# Normal-to-local bifurcation and the tunnelling splitting of a local-mode pair

## 1. Premises and conventions

I take two equivalent anharmonic oscillators, bonds 1 and 2. I want the excitation at which classical motion can keep the vibration in one bond, and the rate at which quantum mechanics then moves it to the other.

Every energy is divided by $hc$ and is therefore a wavenumber. In place of the time $t$ I use $\tau=2\pi ct$, so that a stationary state of energy $E$ carries the phase $e^{-iE\tau}$. I use three premises.

**P1.** Each bond has ladder operators with $[a_i,a_j^\dagger]=\delta_{ij}$ and a number operator $n_j=a_j^\dagger a_j$. Its levels have the Morse form $\omega(n+\tfrac12)-x(n+\tfrac12)^2$ with anharmonicity $x>0$. I consider excitations for which this expression still rises with $n$.

**P2.** The bonds are coupled by $\lambda(a_1^\dagger a_2+a_2^\dagger a_1)$, with $\lambda$ real, nonzero and independent of the excitation. The model contains no further coupling or degree of freedom, so its Hamiltonian is

$$H=\sum_{j=1}^{2}\Big[\omega\big(n_j+\tfrac12\big)-x\big(n_j+\tfrac12\big)^2\Big]+\lambda\big(a_1^\dagger a_2+a_2^\dagger a_1\big).\tag{1}$$

**P3.** The classical counterpart follows from $a_j\to\sqrt{I_j}\,e^{-i\theta_j}$ and $n_j+\tfrac12=\tfrac12(a_j^\dagger a_j+a_ja_j^\dagger)\to I_j$. Here $I_j$ is the action in units of $\hbar$ and $\theta_j$ is its conjugate angle.

The coupling removes a quantum from one bond and adds it to the other, so $N=n_1+n_2$ is conserved. The $N+1$ states of given $N$ form a polyad, and I take $N\ge1$. The exchange $P$ of the two bonds also commutes with $H$, and I call its eigenvalue $p=\pm1$ the parity.

Two limits fix the vocabulary. For $x=0$ the combinations $(a_1\pm a_2)/\sqrt2$ diagonalise $H$. They are the symmetric and antisymmetric **normal modes**, with wavenumbers $\omega\pm\lambda$. Adding their Heisenberg solutions gives

$$a_1(\tau)=e^{-i\omega\tau}\big[a_1(0)\cos\lambda\tau-i\,a_2(0)\sin\lambda\tau\big].$$

The bonds have swapped their excitation when $|\lambda|\tau=\pi/2$, that is, after the time

$$t_{\rm h}=\frac{1}{4c|\lambda|},\tag{2}$$

whatever the value of $N$. In the opposite limit $\lambda\to0$ the states $|n_1,n_2\rangle$ are stationary, and $|N,0\rangle$ and $|0,N\rangle$ form a degenerate **local-mode pair**.

## 2. Classical motion within a polyad

By P3 the classical Hamiltonian is

$$H=\omega(I_1+I_2)-x(I_1^2+I_2^2)+2\lambda\sqrt{I_1I_2}\,\cos\phi,\qquad\phi=\theta_1-\theta_2 .$$

It does not contain $\theta_1+\theta_2$, so the total action is conserved. Each bond contributes its zero-point half, and the total belonging to polyad $N$ is

$$L=I_1+I_2=N+1 .$$

I describe the sharing of this action by the imbalance $z$, with $I_{1,2}=\tfrac12L(1\pm z)$ and $-1\le z\le1$, and I abbreviate $s=\sqrt{1-z^2}$. The identity

$$I_1\,d\theta_1+I_2\,d\theta_2=\tfrac12L\,d(\theta_1+\theta_2)+\tfrac12Lz\,d\phi$$

shows that $m=Lz/2$ is the momentum conjugate to $\phi$.

To treat both signs of the coupling together, I set $\psi=\phi$ for $\lambda<0$ and $\psi=\phi-\pi$ for $\lambda>0$. In both cases $\lambda\cos\phi=-|\lambda|\cos\psi$. Substituting $I_1^2+I_2^2=\tfrac12L^2(1+z^2)$ and $2\sqrt{I_1I_2}=Ls$, I get

$$H=\omega L-\tfrac12xL^2+\tfrac12xL^2\,\varepsilon(z,\psi),$$

$$\varepsilon=-z^2-2rs\cos\psi,\qquad r=\frac{|\lambda|}{x(N+1)} .\tag{3}$$

The first two terms of $H$ are constant within the polyad. The shape of the orbits thus depends on the single parameter $r$, which falls as the excitation rises. The reduced phase space is the unit sphere with Cartesian coordinates $(s\cos\psi,\,s\sin\psi,\,z)$. At its poles all the action is in one bond, and on its equator the action is shared equally.

Hamilton's equations $dm/d\tau=-\partial H/\partial\psi$ and $d\psi/d\tau=\partial H/\partial m$ become, with subscripts for partial derivatives,

$$\frac{dz}{d\tau}=-xL\,\varepsilon_\psi=-2xL\,rs\sin\psi,$$

$$\frac{d\psi}{d\tau}=xL\,\varepsilon_z=-2xL\,z\Big(1-\frac{r\cos\psi}{s}\Big).\tag{4}$$

## 3. The bifurcation

A fixed point of (4) is a periodic vibration in which the two bonds keep constant amplitudes and a locked relative phase. The poles, where $\psi$ is undefined, are not fixed points: if $a_2=0$, the coupling gives $i\,da_2/d\tau=\lambda a_1\neq0$, and likewise with the bonds exchanged.

Away from the poles, the first equation of (4) requires $\psi=0$ or $\psi=\pi$. The second then requires either $z=0$ or $s=r\cos\psi$. The choice $z=0$ gives two fixed points for every $r$. They have equal amplitudes in the two bonds, in phase or in antiphase, and are the normal modes. Since $s>0$, the other choice needs $\psi=0$ and $s=r$, so that

$$z=\pm z_0,\qquad z_0=\sqrt{1-r^2}.\tag{5}$$

These two points exist, distinct from the equator, when $r<1$.

For stability I need the second derivatives

$$\varepsilon_{zz}=-2+\frac{2r\cos\psi}{s^3},\qquad\varepsilon_{\psi\psi}=2rs\cos\psi,\qquad\varepsilon_{z\psi}=-\frac{2rz\sin\psi}{s}.$$

The mixed derivative vanishes at every fixed point. Small displacements therefore obey $d\,\delta z/d\tau=-xL\,\varepsilon_{\psi\psi}\,\delta\psi$ and $d\,\delta\psi/d\tau=xL\,\varepsilon_{zz}\,\delta z$, which combine to

$$\frac{d^2\delta z}{d\tau^2}=-\Omega^2\,\delta z,\qquad\Omega^2=(xL)^2\,\varepsilon_{zz}\,\varepsilon_{\psi\psi}.$$

If $\Omega^2>0$, the point is a strict extremum of the conserved energy and is stable. If $\Omega^2<0$, it is a saddle and is unstable. Evaluating the derivatives gives:

| Fixed point | $\varepsilon$ | $\varepsilon_{zz}$ | $\varepsilon_{\psi\psi}$ | $\Omega^2/(2xL)^2$ |
|---|---|---|---|---|
| $z=0,\ \psi=\pi$ | $2r$ | $-2(r+1)$ | $-2r$ | $r(r+1)$ |
| $z=0,\ \psi=0$ | $-2r$ | $2(r-1)$ | $2r$ | $r(r-1)$ |
| $z=\pm z_0,\ \psi=0$ | $-(1+r^2)$ | $2(1-r^2)/r^2$ | $2r^2$ | $1-r^2$ |

The upper normal mode is stable for every $r$. The lower normal mode is stable for $r>1$ and becomes a saddle for $r<1$. As $r$ passes through 1, the two stable points (5) grow continuously out of it, which makes this a pitchfork bifurcation. The new points carry unequal actions in the two bonds, and they are the classical local modes. By (3), the condition $r<1$ for their existence reads

$$\boxed{\,N+1>\frac{|\lambda|}{x}\,}\tag{6}$$

The mode that loses stability is the symmetric one for $\lambda<0$ and the antisymmetric one for $\lambda>0$. The saddle lies above the two local minima by $(1+r^2)-2r=(1-r)^2$ in $\varepsilon$. The barrier between the local modes is therefore

$$W=\tfrac12x(N+1)^2(1-r)^2 .\tag{7}$$

## 4. Which orbits are trapped

I call an orbit trapped if $z$ stays bounded away from zero on it. On the equator $\varepsilon=-2r\cos\psi\ge-2r$, so an orbit with $\varepsilon<-2r$ cannot reach the equator. For $r<1$ such orbits surround each of the two minima.

For $r\ge1$ the two normal modes are the minimum and the maximum of $\varepsilon$, there are no further fixed points, and every other orbit is a closed curve. A closed orbit lying within one hemisphere would enclose an extremum of $\varepsilon$, and hence a fixed point with $z\ne0$. There is none, so (6) is both necessary and sufficient for trapped orbits to exist.

The trapped motion is non-statistical. Since $\varepsilon$ is even in $z$, the microcanonical average of $z$ at given $L$ and energy is zero. The time average of $z$ along a trapped orbit is not zero, so the two averages differ.

To find how much of the polyad has $\varepsilon<-2r$, I note that the canonical measure $dm\,d\psi$ is proportional to area on the sphere. I take $X=s\cos\psi$ as a new polar axis and write $z=\sqrt{1-X^2}\,\sin\chi$, so that the area element is $dX\,d\chi$. The condition $z^2>2r(1-X)$ then becomes $\sin^2\chi>r/v$, where $v=(1+X)/2$ is uniformly distributed between 0 and 1. For $v>r$ it holds on a fraction $(2/\pi)\arccos\sqrt{r/v}$ of the circle of $\chi$. An antiderivative of $\arccos\sqrt{r/v}$ is $v\arccos\sqrt{r/v}-\sqrt{r(v-r)}$, so the trapped fraction is

$$f=\frac2\pi\int_r^1\arccos\sqrt{\frac rv}\;dv=\frac2\pi\Big[\arccos\sqrt r-\sqrt{r(1-r)}\Big].\tag{8}$$

It rises from 0 at the bifurcation to 1 as $r\to0$.

The orbit that starts with all the action in one bond has $\varepsilon=-1$, and by (3) it follows the curve $s=2r\cos\psi$. For $r>\tfrac12$ this curve reaches the equator $s=1$. For $r<\tfrac12$ it keeps $|z|\ge\sqrt{1-4r^2}$. Trapping of this particular orbit therefore needs the stronger condition

$$N+1>\frac{2|\lambda|}{x}.\tag{9}$$

## 5. The quantum polyad

I label the states of the polyad by $|k\rangle=|N-k,k\rangle$ with $k=0,\dots,N$, and measure energies from the diagonal element of $|N,0\rangle$. The term in $\omega$ is the same for all of them and drops out. For the anharmonic term I use

$$\big(N-k+\tfrac12\big)^2+\big(k+\tfrac12\big)^2=\big(N+\tfrac12\big)^2+\tfrac14-2k(N-k).$$

The coupling connects neighbouring values of $k$. The matrix of $H$ is thus tridiagonal, with diagonal and off-diagonal elements

$$d_k=2xk(N-k),\qquad b_k=\langle k+1|H|k\rangle=\lambda\sqrt{(k+1)(N-k)} .\tag{10}$$

Exchange symmetry appears as $d_{N-k}=d_k$ and $b_{N-1-k}=b_k$. The two end states have $d_0=d_N=0$, and all the states between them lie higher.

No $b_k$ vanishes, so the eigenvalue equation fixes the components $u_1,\dots,u_N$ of an eigenvector one after another from $u_0$. Each eigenvalue is therefore nondegenerate, and each eigenstate has a definite parity and $\langle n_1\rangle=\langle n_2\rangle$. The classical localisation must show itself in a pair of levels, since no single eigenstate favours one bond.

Nondegeneracy also means that levels do not cross as $|\lambda|$ grows. The pair that develops from $(|N,0\rangle\pm|0,N\rangle)/\sqrt2$ thus remains the lowest two levels of the polyad. I call their energies $E_+$ and $E_-$ according to parity, and define the splitting as $\Delta=|E_+-E_-|$.

For $N=1$ the matrix has two rows and $E_p=p\lambda$, so $\Delta=2|\lambda|$ for any $x$.

For $N\ge2$ I eliminate the interior states $k=1,\dots,N-1$. Let $M$ be their block of the matrix and $G(E)=(E-M)^{-1}$. For small $|\lambda|/x$ the eigenvalues of $M$ lie near the values $d_k\ge2x(N-1)$, so $G$ exists for $E$ near zero. The interior rows of the eigenvalue equation give

$$u_k=b_0\big[G_{k,1}\,u_0+G_{k,N-1}\,u_N\big].$$

I insert this into the first row, $Eu_0=b_0u_1$, and use $u_N=pu_0$. The result is

$$E_p=\Sigma(E_p)+p\,V(E_p),\qquad\Sigma=b_0^2\,G_{1,1},\qquad V=b_0^2\,G_{1,N-1}.\tag{11}$$

Here $\Sigma$ is a shift common to both parities, and $V$ is the effective coupling between the two ends of the chain.

The corner element of $G$ follows from Cramer's rule. Deleting the last row and first column of $E-M$ leaves a triangular matrix with diagonal $-b_1,\dots,-b_{N-2}$, and the sign of the cofactor cancels these minus signs. Hence $G_{1,N-1}=b_1\cdots b_{N-2}/D(E)$, where $D(E)=\det(E-M)$. Since $b_{N-1}=b_0$, the numerator of $V$ is the product of all the $b_k$. In that product both $k+1$ and $N-k$ run through the integers from 1 to $N$, so

$$V(E)=\frac{b_0b_1\cdots b_{N-1}}{D(E)}=\frac{\lambda^N\,N!}{D(E)} .\tag{12}$$

## 6. The splitting at leading order

I now expand in $\lambda/x$ at fixed $N$. Within each parity the level $E=0$ is nondegenerate at $\lambda=0$, so $E_p$ is analytic in $\lambda$ near zero. Both terms on the right of (11) contain $b_0^2$, so $E_p=O(\lambda^2)$.

The shift $\Sigma$ is of order $\lambda^2$ and $V$ is of order $\lambda^N$. To separate them I subtract the two equations (11) before expanding. The mean value theorem gives $\Sigma(E_+)-\Sigma(E_-)=\Sigma'(\xi)(E_+-E_-)$ for some $\xi$ between the two energies, and therefore

$$E_+-E_-=\frac{V(E_+)+V(E_-)}{1-\Sigma'(\xi)} .\tag{13}$$

The common shift has cancelled, and what remains of it is $\Sigma'=O(\lambda^2)$ in the denominator. At leading order I may thus replace the denominator by 1, and $D$ by its value at $E=0$ and $\lambda=0$:

$$D_0=\prod_{k=1}^{N-1}(-d_k)=(-2x)^{N-1}\big[(N-1)!\big]^2 .$$

With (12) and $N!=N\,(N-1)!$ this gives

$$E_+-E_-=(-1)^{N-1}\frac{2N\lambda^N}{(N-1)!\,(2x)^{N-1}}\Big[1+O\big(\lambda^2/x^2\big)\Big].\tag{14}$$

The leading term of the splitting is

$$\boxed{\,\Delta_0=\frac{2N\,|\lambda|^N}{(N-1)!\,(2x)^{N-1}}\,}\tag{15}$$

At $N=1$ it equals $2|\lambda|$, so it covers that case as well.

The sign in (14) fixes the order of the pair. For $\lambda<0$ the symmetric state is the lower one for every $N$. For $\lambda>0$ the lower state has parity $(-1)^N$. Because levels do not cross, this order persists at any strength of the coupling.

Successive polyads are related by

$$\frac{\Delta_0(N+1)}{\Delta_0(N)}=\frac{N+1}{N^2}\,\frac{|\lambda|}{2x}.$$

This ratio tends to zero, so $\Delta_0$ falls faster than any geometric sequence in $N$.

## 7. The first correction

To state when (15) applies, I carry (13) one order further for $N\ge2$. Three quantities are needed: the mean energy $\bar E=\tfrac12(E_++E_-)$, the slope $\Sigma'$ and the determinant.

At lowest order $G_{1,1}=-1/d_1$ and $dG_{1,1}/dE=-1/d_1^2$. Adding the two equations (11) gives $\bar E$, and differentiating $\Sigma$ gives the slope. Up to terms of order $\lambda^4$,

$$\bar E=-\frac{b_0^2}{d_1}=-\frac{N\lambda^2}{2x(N-1)},\qquad\Sigma'=-\frac{b_0^2}{d_1^2}=-\frac{N\lambda^2}{4x^2(N-1)^2}.$$

The determinant of a tridiagonal matrix is the product of its diagonal elements, plus terms in which neighbouring pairs of those elements are replaced by $-b_k^2$. Two or more such replacements are of order $\lambda^4$. For $E=O(\lambda^2)$ I therefore have

$$\frac{D(E)}{D_0}=1-E\sum_{k=1}^{N-1}\frac1{d_k}-\sum_{k=1}^{N-2}\frac{b_k^2}{d_kd_{k+1}}+O(\lambda^4).$$

This is linear in $E$, so to the present order the mean of $V(E_+)$ and $V(E_-)$ is $V(\bar E)$.

Let $\sigma_n=\sum_{j=1}^n1/j$, with $\sigma_0=0$. Partial fractions give $\sum_{k=1}^{n-1}1/[k(n-k)]=2\sigma_{n-1}/n$. From (10), $b_k^2/(d_kd_{k+1})=\lambda^2/[4x^2k(N-1-k)]$. Both sums are thus of this type:

$$\sum_{k=1}^{N-1}\frac1{d_k}=\frac{\sigma_{N-1}}{xN},\qquad\sum_{k=1}^{N-2}\frac{b_k^2}{d_kd_{k+1}}=\frac{\lambda^2\,\sigma_{N-2}}{2x^2(N-1)} .$$

Inserting $\bar E$ and using $\sigma_{N-1}-\sigma_{N-2}=1/(N-1)$, I find

$$\frac{D(\bar E)}{D_0}=1+\frac{\lambda^2}{2x^2(N-1)^2}+O(\lambda^4).$$

This factor and $1-\Sigma'$ both divide the leading result, so their corrections add:

$$\Delta=\Delta_0\Big[1-\kappa_N+O\big(\lambda^4/x^4\big)\Big],\qquad\kappa_N=\frac{N+2}{4(N-1)^2}\,\frac{\lambda^2}{x^2}.\tag{16}$$

Odd powers are absent from the bracket because the change of basis $|k\rangle\to(-1)^k|k\rangle$ reverses $\lambda$ and leaves the spectrum unchanged.

I take $\kappa_N\ll1$ as the meaning of "deep in the local regime". Since $\lambda^2/x^2=(N+1)^2r^2$, we have $\kappa_N>r^2$ for every $N\ge2$. This requirement is therefore stronger than the bifurcation condition $r<1$.

The polyad $N=2$ provides a check in closed form. Its antisymmetric state is uncoupled and has $E_-=0$. Its symmetric state couples with matrix element $2\lambda$ to $|1,1\rangle$, which lies at $2x$, so $E_+=x-\sqrt{x^2+4\lambda^2}$. Expanding the root gives $\Delta=(2\lambda^2/x)(1-\lambda^2/x^2+\dots)$, in agreement with (15) and (16).

## 8. The splitting as tunnelling

Let $|+\rangle$ and $|-\rangle$ be the normalised eigenstates of the pair, with phases such that they tend to $(|N,0\rangle\pm|0,N\rangle)/\sqrt2$ as $\lambda\to0$. The combinations $|A\rangle=(|+\rangle+|-\rangle)/\sqrt2$ and $|B\rangle=(|+\rangle-|-\rangle)/\sqrt2$ are mirror images under $P$, and tend to $|N,0\rangle$ and $|0,N\rangle$. A system prepared in $|A\rangle$ is found in $|B\rangle$ with probability

$$\tfrac14\big|e^{-iE_+\tau}-e^{-iE_-\tau}\big|^2=\sin^2(\pi c\,\Delta\,t).$$

The transfer is complete after the time

$$t_{\rm tr}=\frac1{2c\,\Delta}.\tag{17}$$

Section 4 showed that no classical orbit with $\varepsilon<-2r$ makes this passage. To connect $\Delta$ with the forbidden region, I compute the action of a complex path between the two minima. At their energy $\varepsilon=-(1+r^2)$, equation (3) demands

$$\cos\psi=\frac{s^2+r^2}{2rs}.$$

Between the minima $s>r$, and the right side exceeds 1. The angle is then imaginary, $\psi=i\eta$, with $\eta=\ln(s/r)$ on the positive branch. The magnitude of the imaginary action, in units of $\hbar$, is

$$S=\int\eta\,dm=\frac L2\int_{-z_0}^{z_0}\ln\frac sr\,dz=\frac L2\int_{-z_0}^{z_0}\frac{z^2\,dz}{1-z^2}=L\,(\operatorname{artanh}z_0-z_0).$$

In the integration by parts the boundary term vanishes because $s=r$ at both ends. Using $\operatorname{artanh}z_0=\ln[(1+z_0)/r]$ and $z_0=1-\tfrac12r^2+O(r^4)$, I obtain

$$\frac SL=\ln\frac2r-1+\frac{r^2}4+O(r^4).\tag{18}$$

For comparison I put $|\lambda|=xLr$ into (15), which becomes $\Delta_0=(8xN^2/r)\,(r/2)^L\,L^L/L!$. Equation (16) then reads

$$-\frac1L\ln\frac\Delta x=\ln\frac2r-\frac1L\ln\frac{L^L}{L!}-\frac1L\ln\frac{8N^2}r+\frac{\kappa_N}L+O(r^4).$$

I take each displayed term to large $N$ at fixed $r$. By Stirling's formula the second tends to $-1$. The third tends to zero, and the fourth tends to $r^2/4$. The limits reproduce the three terms of (18). Through order $r^2$, the splitting therefore has the exponent of the tunnelling factor $e^{-S}$ for passage between the two classical local modes.

## 9. Numerical illustration

I take a model of two equivalent bond stretches, with the assumed parameters $x$ = 84 cm⁻¹ and $\lambda$ = −50 cm⁻¹. All the numbers below belong to this model. No value of $\omega$ is needed, because it has dropped out of every result.

The thresholds in (6) and (9) are $|\lambda|/x$ = 0.595 and $2|\lambda|/x$ = 1.19. Both are below the smallest value of $N+1$, so every polyad with $N\ge1$ has classical local modes, and the orbit that starts in one bond is trapped. Since $\lambda<0$, the symmetric stretch is the unstable normal mode, and the symmetric member of each pair is the lower one.

In the table, $r$, $f$ and $W$ come from (3), (8) and (7), and the two expansions of the splitting come from (15) and (16). The column $\Delta$ is the difference of the two lowest eigenvalues of the matrix (10), found by numerical diagonalisation, and $t_{\rm tr}$ follows from it by (17). The barrier and the splittings are in cm⁻¹.

| $N$ | $r$ | $f$ | $W$ | $\Delta_0$ | $\Delta_0(1-\kappa_N)$ | $\Delta$ | $t_{\rm tr}$ (ps) |
|---|---|---|---|---|---|---|---|
| 1 | 0.298 | 0.342 | 82.9 | 100 | – | 100 | 0.167 |
| 2 | 0.198 | 0.452 | 243 | 59.5 | 38.4 | 46.6 | 0.358 |
| 3 | 0.149 | 0.521 | 487 | 13.3 | 11.8 | 11.8 | 1.41 |
| 4 | 0.119 | 0.570 | 815 | 1.76 | 1.65 | 1.65 | 10.1 |
| 5 | 0.0992 | 0.606 | 1230 | 0.163 | 0.157 | 0.157 | 106 |

At $N=1$ the splitting exceeds the barrier although (6) is satisfied, so the bifurcation alone does not make the pair narrow. At $N=2$ the correction is $\kappa_2$ = 0.354, and $\Delta_0$ lies 28 percent above $\Delta$. At $N=5$ the correction has fallen to $\kappa_5$ = 0.0388 and the excess to 4.0 percent. For $3\le N\le5$ the largest deviation of the corrected formula (16) from the diagonalisation is 0.15 percent.

Compared with the splitting $\Delta$ from diagonalisation, the leading term $\Delta_0$ is accurate at weak coupling and too large at strong coupling, as the figure shows for $N=2$, 3 and 5 with $|\lambda|$ varied at fixed $x$ = 84 cm⁻¹. On the logarithmic axes (15) is a straight line of slope $N$, and $\Delta$ bends away from it at a coupling that grows with $N$, as the decrease of $\kappa_N$ in (16) suggests. The vertical line marks the value $|\lambda|$ = 50 cm⁻¹ used in the table.

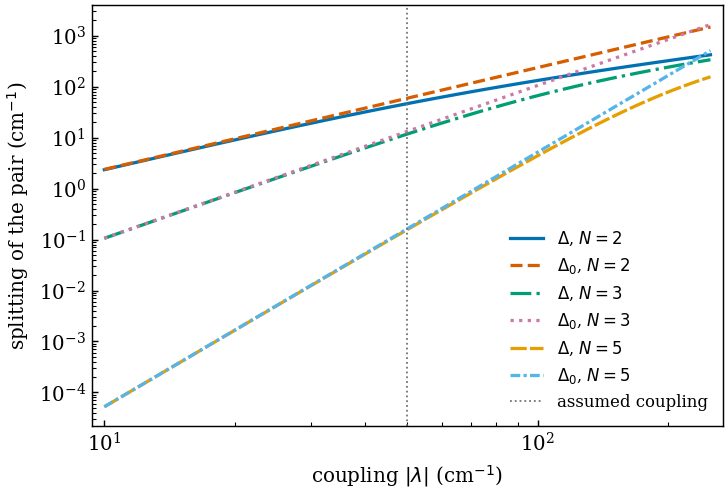

Harmonic bonds with the same coupling would swap their excitation in $t_{\rm h}$ = 0.167 ps in every polyad, by (2). With the assumed anharmonicity, five quanta placed in the local state $|A\rangle$ need 106 ps to tunnel to the other bond, which is 636 times as long.